Dear colleague,

A circular micromask of radius $a$, undercut by $u$ in each cycle while the floor around it advances by $p$, leaves a silicon needle whose greatest height is $ap/u$ when $a/u$ is a whole number. Otherwise the greatest height exceeds that value by less than one advance. For your alumina residue I take 30 nm as the radius, with an undercut of 0.5 nm and an advance of 50 nm per cycle. The model below then releases the mask in cycle 60, at a needle height of 3000 nm.

Two variables are enough to show the growth, the release and the decay of such a needle. I solve that case first, extend it to your numbers, and then compare it with the general statement for a continuous etch and for a mask of any outline.

## The premises

1. **Mask.** At the start the silicon is flat and carries an opaque disc of radius $a$. I assume that the disc neither erodes nor moves while it touches silicon. No other property of alumina enters, so the numbers belong to this model mask.
2. **Advance.** Each cycle opens with a vertical step. Every upward-facing silicon surface outside the vertical shadow of the mask is lowered by $p$. Surfaces in the shadow, including those under an overhang, stay where they are.
3. **Undercut.** Each cycle closes with a lateral step. Every exposed silicon wall, whether it was formed in this cycle or in an earlier one, moves horizontally into the silicon by $u$.
4. **Release.** When the contact between mask and silicon has shrunk to nothing, the mask is carried away and casts no further shadow. The needle neither bends nor breaks.

Both $p$ and $u$ are positive net distances: they are what remains of a cycle after the deposition and removal of the passivating film have been counted. They are the same at every depth and in every cycle.

I measure the height $h(r)$ of the silicon from the open floor, with $r$ the distance from the axis of the mask. The floor moves down by $p$ in each advance, so on this scale an unshadowed surface keeps its height and a shadowed surface gains $p$. The underside of the mask lies at the original wafer surface, which is at height $np$ after $n$ advances.

For a profile that does not rise with $r$, moving every wall inward by $u$ gives the point $r$ the height that the point $r+u$ had before. The two steps are therefore

$$
\text{advance: } h(r)\to h(r)+p\,\Theta(a-r),\qquad \text{undercut: } h(r)\to h(r+u). \tag{1}
$$

Here $\Theta$ is 1 for a positive argument and 0 otherwise, and the term containing it is dropped after release. Neither step can make the profile rise with $r$, so the rule applies in every cycle, beginning with the flat surface.

## Two rings

Let $a=Mu$ with $M$ a whole number. Each new wall is created at $r=a$ and then moves inward in steps of $u$, so all walls stand at multiples of $u$. The profile is constant on each of $M$ concentric rings of width $u$, the innermost of which is a disc, and it vanishes outside them. Replacing the profile by $M$ ring heights loses no information.

With one ring the mask is released in the first cycle. The smallest model in which it survives a cycle has two rings, $a=2u$. Write their heights as a column, inner ring first. Let $\mathbf g_n$ be this column after the advance of cycle $n$, and $\mathbf h_n$ the column after the undercut. Rule (1) becomes

$$
\mathbf g_n=\mathbf h_{n-1}+\chi_n\,p\,\mathbf e,\qquad \mathbf h_n=S\,\mathbf g_n,\qquad \mathbf h_0=0, \tag{2}
$$

where $\chi_n$ is 1 if the mask is present during advance $n$ and 0 if it is absent, and

$$
\mathbf e=\begin{pmatrix}1\\1\end{pmatrix},\qquad S=\begin{pmatrix}0&1\\0&0\end{pmatrix}.
$$

The matrix $S$ hands the height of the outer ring to the inner ring and gives the outer ring the height of the floor. The whole history takes three cycles:

| Cycle $n$ | $\mathbf g_n/p$ | $\mathbf h_n/p$ | Height of mask | Mask at end of cycle |
|---|---|---|---|---|
| 1 | (1, 1) | (1, 0) | $p$ | rests on the inner ring |
| 2 | (2, 1) | (1, 0) | $2p$ | released |
| 3 | (1, 0) | (0, 0) | none | absent |

In the first cycle the advance leaves a cylinder of radius $2u$ and height $p$, and the undercut halves its radius. The mask still rests on it. In the second cycle the mask shadows both rings, although it touches the inner one alone, and the advance makes a two-step needle of height $2p$. The undercut then removes the upper step, whose radius is $u$. The highest silicon is now at $p$ and the mask is at $2p$, so the mask is released. In the third cycle the remaining stump descends together with the floor, and the undercut removes it.

The greatest height in the table is

$$
H=2p=\frac{a}{u}\,p .
$$

The factor 2 comes from $S^2=0$. Height supplied at the rim passes through two rings and then leaves the model, so the inner ring can hold the contributions of two advances and no more.

The height depends on $p$ and $u$ through their ratio. We can therefore fit your residue into two rings by using a coarse undercut $a/2$, which is 15 nm, and a coarse advance of 1500 nm, which keeps $p/u$ at your value of 100. Two coarse advances give 3000 nm. The next section shows that your actual cycle gives the same height.

## Any number of rings

For $M$ rings, number them $i=1,\dots,M$ from the axis, so that ring $i$ covers $(i-1)u\le r<iu$. Equation (2) keeps its form. The column $\mathbf e$ now has $M$ entries equal to 1, and $S$ is the $M\times M$ matrix with ones just above the diagonal and zeros elsewhere. Thus $(S\mathbf x)_i=x_{i+1}$, with $x_{M+1}=0$, and $S^M=0$.

While the mask is present, repeated use of (2) gives

$$
\mathbf g_n=p\sum_{k=0}^{n-1}S^k\mathbf e .
$$

Entry $i$ of $S^k\mathbf e$ is 1 if $i+k\le M$ and 0 otherwise. Counting the nonzero terms, and then shifting once more for the undercut, we find

$$
g_{n,i}=p\,\min(n,\;M-i+1),\qquad h_{n,i}=p\,\min(n,\;M-i). \tag{3}
$$

A ring touches the mask at the end of cycle $n$ if its height is $np$. By (3) this holds for $i\le M-n$, so the contact is a disc of radius

$$
r_c=(M-n)\,u=a-nu . \tag{4}
$$

The contact vanishes in the undercut of cycle $n=M$. Just before that undercut the ring heights are $p\,(M,M-1,\dots,1)$, and the tip stands at

$$
H=Mp=\frac{ap}{u}. \tag{5}
$$

After release an advance changes no height, while each undercut shifts the staircase inward by one ring. Hence $\mathbf g_{M+m}=S^m\mathbf g_M$, or

$$
g_{M+m,\,i}=p\,\max(0,\;M-i+1-m). \tag{6}
$$

The tip loses $p$ per cycle relative to the floor, the same amount that it gained per cycle under the mask. Its height at the end of cycle $n$ follows from (3) and (6):

$$
h_{n,1}=p\,\max\bigl(0,\;\min(n,\;2M-1-n)\bigr). \tag{7}
$$

Your residue has 60 rings. The tip reaches 3000 nm between the advance and the undercut of cycle 60. If you stop after a complete cycle, the greatest height you can find is $(M-1)p$, which is 2950 nm. The needle is gone at the end of cycle $2M-1$, that is, cycle 119, when the floor lies 5950 nm below the original surface.

The order of the two steps does not affect $H$. A lateral step does nothing to a flat surface, so an etch that starts with the undercut passes through the same sequence of profiles, with the boundaries between cycles moved by one step.

## Why the height is a maximum

The bound (5) does not depend on the rule by which the mask leaves. Let $\chi_n$ be any number between 0 and 1, the fraction of advance $n$ during which the disc casts its shadow. The solution of (2) is then

$$
\mathbf g_n=p\sum_{k=0}^{n-1}\chi_{n-k}\,S^k\mathbf e .
$$

No entry of $S^k\mathbf e$ is negative, and all terms with $k\ge M$ vanish. Entry by entry, therefore,

$$
\mathbf g_n\le p\sum_{k=0}^{M-1}S^k\mathbf e=p\,(I-S)^{-1}\mathbf e=p\,(M,M-1,\dots,1)^{\mathsf T}, \tag{8}
$$

where $I$ is the unit matrix. The right-hand side is the profile at release. It is also the fixed point of a cycle with the shadow present, since it satisfies $\mathbf g=S\mathbf g+p\,\mathbf e$. Even a mask held in place after losing contact would give no taller needle: each advance would add a layer at the foot, and each undercut would remove one at the tip.

## Comparison with a continuous etch

For the general statement let the vertical and lateral motions act at the same time, with speeds $p$ and $u$, and let the time $t$ be measured in cycles. The ratio $a/u$ may now have any positive value. Over a short interval, rule (1) reads $h(r,t+dt)=h(r+u\,dt,t)+p\,\Theta(a-r)\,dt$, which gives

$$
\frac{\partial h}{\partial t}=u\,\frac{\partial h}{\partial r}+p\,\Theta(a-r).
$$

Along a line on which $r+ut$ is constant, the height grows at the rate $p$ while the line is inside the shadow. Starting from a flat surface, we obtain for $r<a$

$$
h(r,t)=p\int_0^t\Theta(a-r-ut')\,dt'=p\,\min\!\left(t,\;\frac{a-r}{u}\right). \tag{9}
$$

This is a truncated cone. Its flat top has the height $pt$ and the radius $a-ut$, so the mask is released at $t=a/u$. At that moment the needle is a full cone of base radius $a$ and height $ap/u$. Afterwards the source term is absent and the profile moves inward:

$$
h(r,t)=\frac{p}{u}\,\max(0,\;2a-r-ut),\qquad t\ge a/u . \tag{10}
$$

Now put $t=n$, $r=(i-1)u$ and $a=Mu$ into (9) and (10). They turn into $g_{n,i}$ of (3) and (6). After each advance, the ring model thus coincides with the continuous solution at the inner edge of every ring. The axis is the inner edge of the first ring, which is why two rings already give the continuous tip height without error.

The half-angle $\theta$ of the cone obeys $\tan\theta=u/p$, and the ratio of height to base diameter is $p/(2u)$. Neither depends on the size of the mask. For your cycle the half-angle is 0.573 degrees and the ratio is 50.

The volume does depend on the number of rings. At its greatest height the staircase consists of $M$ layers of thickness $p$ and radii $u,2u,\dots,Mu$, so

$$
V=\pi u^2p\sum_{k=1}^{M}k^2=\frac{\pi a^2H}{3}\left(1+\frac1M\right)\left(1+\frac1{2M}\right). \tag{11}
$$

The first factor is the volume of the cone, 2.83 × 10⁶ nm³ for your residue. The three descriptions compare as follows:

| Description | Undercut per step (nm) | Advance per step (nm) | $H$ (nm) | Volume relative to cone |
|---|---|---|---|---|
| Two rings | 15 | 1500 | 3000 | 1.875 |
| 60 rings | 0.5 | 50 | 3000 | 1.025 |
| Continuous | infinitesimal | infinitesimal | 3000 | 1 |

## Any radius and any outline

Return to separate steps, and let the mask cover a bounded region of any shape. For a point $\mathbf x$ under the mask let $d(\mathbf x)$ be the distance to the nearest edge, and set $d=0$ outside. The largest value of $d$ is the radius $\rho$ of the largest circle that fits inside the mask.

When every wall recedes by $u$, the new height at $\mathbf x$ is the lowest old height within a distance $u$ of $\mathbf x$. A displacement of length $u$ changes $d$ by at most $u$. A displacement straight toward the nearest edge lowers $d$ by that full amount, or to zero if the edge is closer than $u$. If the height is a nondecreasing function of $d$, the undercut therefore replaces $d$ by $\max(d-u,0)$ in that function. The advance adds $p\,\Theta(d)$. Both steps keep the height a nondecreasing function of $d$, and by induction

$$
g_n(\mathbf x)=p\sum_{k=0}^{n-1}\Theta(d-ku),\qquad h_n(\mathbf x)=p\sum_{k=1}^{n}\Theta(d-ku)
$$

while the mask is present. Contact at the end of cycle $n$ requires all $n$ terms of the second sum to equal 1, which means $d>nu$. The mask is released in the first cycle $N$ for which $Nu\ge\rho$. In that cycle $\rho>(N-1)u$, so all $N$ terms of the first sum equal 1 at the centre of the inscribed circle. After release neither step raises any height. Writing $\lceil x\rceil$ for the smallest whole number not below $x$, we have the general result

$$
N=\left\lceil\frac{\rho}{u}\right\rceil,\qquad H=Np,\qquad \frac{\rho p}{u}\le H<\frac{\rho p}{u}+p . \tag{12}
$$

For a disc $\rho=a$, and (12) reduces to (5) when $a/u$ is a whole number.

The area of a residue therefore does not fix the height of its needle. A square with the same area as your disc has $\rho=a\sqrt\pi/2$, or 26.6 nm. It is released in cycle 54, at a height of 2700 nm. A rectangle of that area with sides in the ratio 4 to 1 has $\rho=a\sqrt\pi/4$, or 13.3 nm. It is released in cycle 27 and leaves a ridge whose greatest height is 1350 nm.

## What the model predicts for your wafer

Suppose that separate discs of several radii, each a whole multiple of $u$, are present from the start, and that you stop after $n$ complete cycles. Equations (4) and (7) sort them into three classes. Those with $M>n$ still cap their needles, and these needles share the height $np$. Those with $(n+1)/2<M\le n$ have been released and have left bare needles. Those with $M\le(n+1)/2$ have left nothing.

For a run of 70 cycles the floor advances by 3500 nm, and the needles are as follows:

| Mask radius (nm) | Release cycle | $ap/u$ (nm) | Height after the run (nm) | State after the run |
|---|---|---|---|---|
| 15 | 30 | 1500 | 0 | gone |
| 25 | 50 | 2500 | 1450 | bare |
| 30 | 60 | 3000 | 2450 | bare |
| 40 | 80 | 4000 | 3500 | capped |
| 50 | 100 | 5000 | 3500 | capped |

Every height in the fourth column is below the corresponding $ap/u$. If you inserted such a height for $H$ in (5), you would overestimate the undercut. A capped needle gives the undercut through its contact radius instead, as $u=(a-r_c)/n$ by (4), and the mean slope of a wall gives it as $u=p\tan\theta$.

The height left after the run comes close to $ap/u$ only near the radius $nu$, or 35 nm, where release coincides with the end of the etch. The plot shows both heights against the mask radius, the first from (7) with the values at whole $M$ joined by lines, for 70 cycles with an undercut of 0.5 nm and an advance of 50 nm. Larger masks still cap needles of the common height 3500 nm, while under smaller ones the height falls twice as steeply as $ap/u$ and reaches zero at a radius of 17.75 nm.

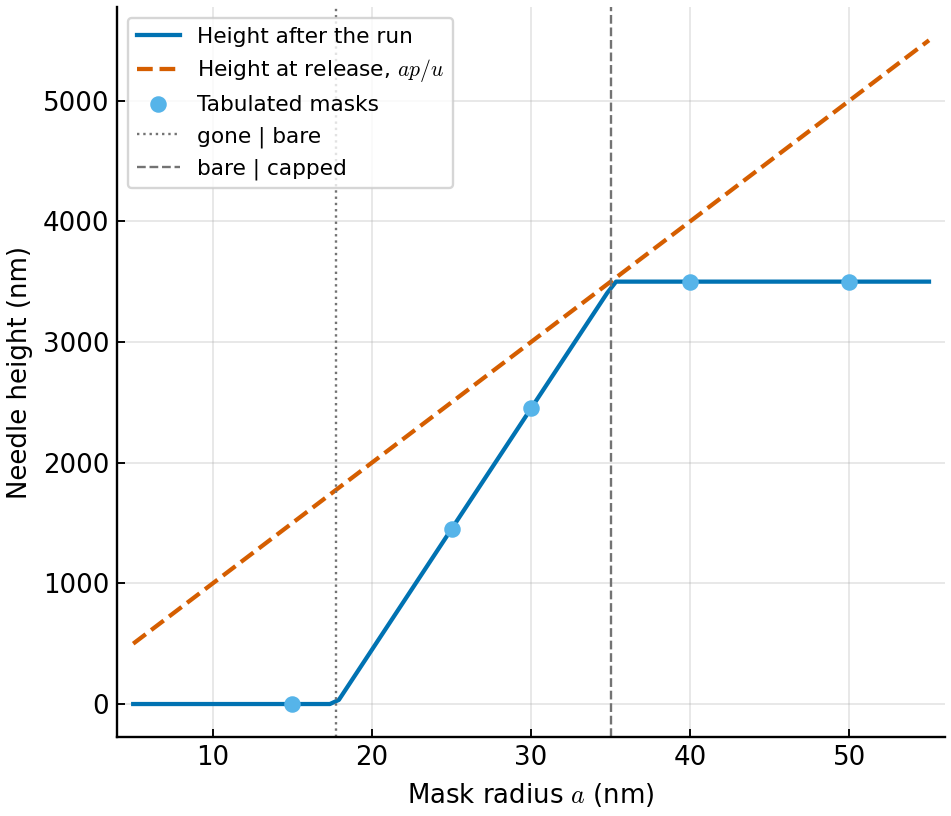

Equation (12) also gives a process condition. To keep a needle at or below a height $H_{\rm lim}$ throughout the etch, with $H_{\rm lim}$ a whole multiple of $p$, it suffices that $\rho/u\le H_{\rm lim}/p$. Take a limit of 500 nm at your advance. At your undercut this admits mask radii up to 5 nm. At your mask radius it calls for an undercut of at least 3 nm per cycle.

## Changing two of the premises

**A mask that wears.** Let the disc keep its radius but have a thickness $b$, and let it lose $p/\sigma$ of that thickness in each advance, where $\sigma$ is the selectivity. It lasts for $K=\sigma b/p$ advances, which I take to be a whole number. If $K<M$, the tip reaches $Kp=\sigma b$ by (3) and cannot rise once the shadow is gone. If $K\ge M$, the undercut releases the mask as before. Hence

$$
H=\min\!\left(\frac{ap}{u},\;\sigma b\right).
$$

For an assumed thickness of 10 nm, your needle reaches the height (5) if the selectivity is at least 300. With an assumed selectivity of 100, the model mask is used up after 20 advances, and the needle stops at 1000 nm.

**A fresh wall that recedes by a different amount.** Let each layer of the needle lose $s<a$ from its radius in the cycle that forms it, and $u$ in each later cycle. The layer formed in cycle $j$ starts with the radius $a$ of the shadow, so after cycle $n$ its radius is $a-s-(n-j)u$. The top layer, $j=1$, is the narrowest, and its disappearance releases the mask:

$$
N=1+\left\lceil\frac{a-s}{u}\right\rceil,\qquad H=Np .
$$

For $s=u$ this is (12) for a disc. For an assumed first bite $s$ of 10 nm, with your other values unchanged, release comes in cycle 41 at a height of 2050 nm. If the old walls do not recede at all, the contact radius stays at $a-s$, the mask is never released, and the needle gains $p$ in every cycle. For $u>0$ the height is that of (12) with $\rho$ replaced by $a-s+u$, where $u$ is the distance by which the silicon directly beneath the mask recedes in each cycle after the first.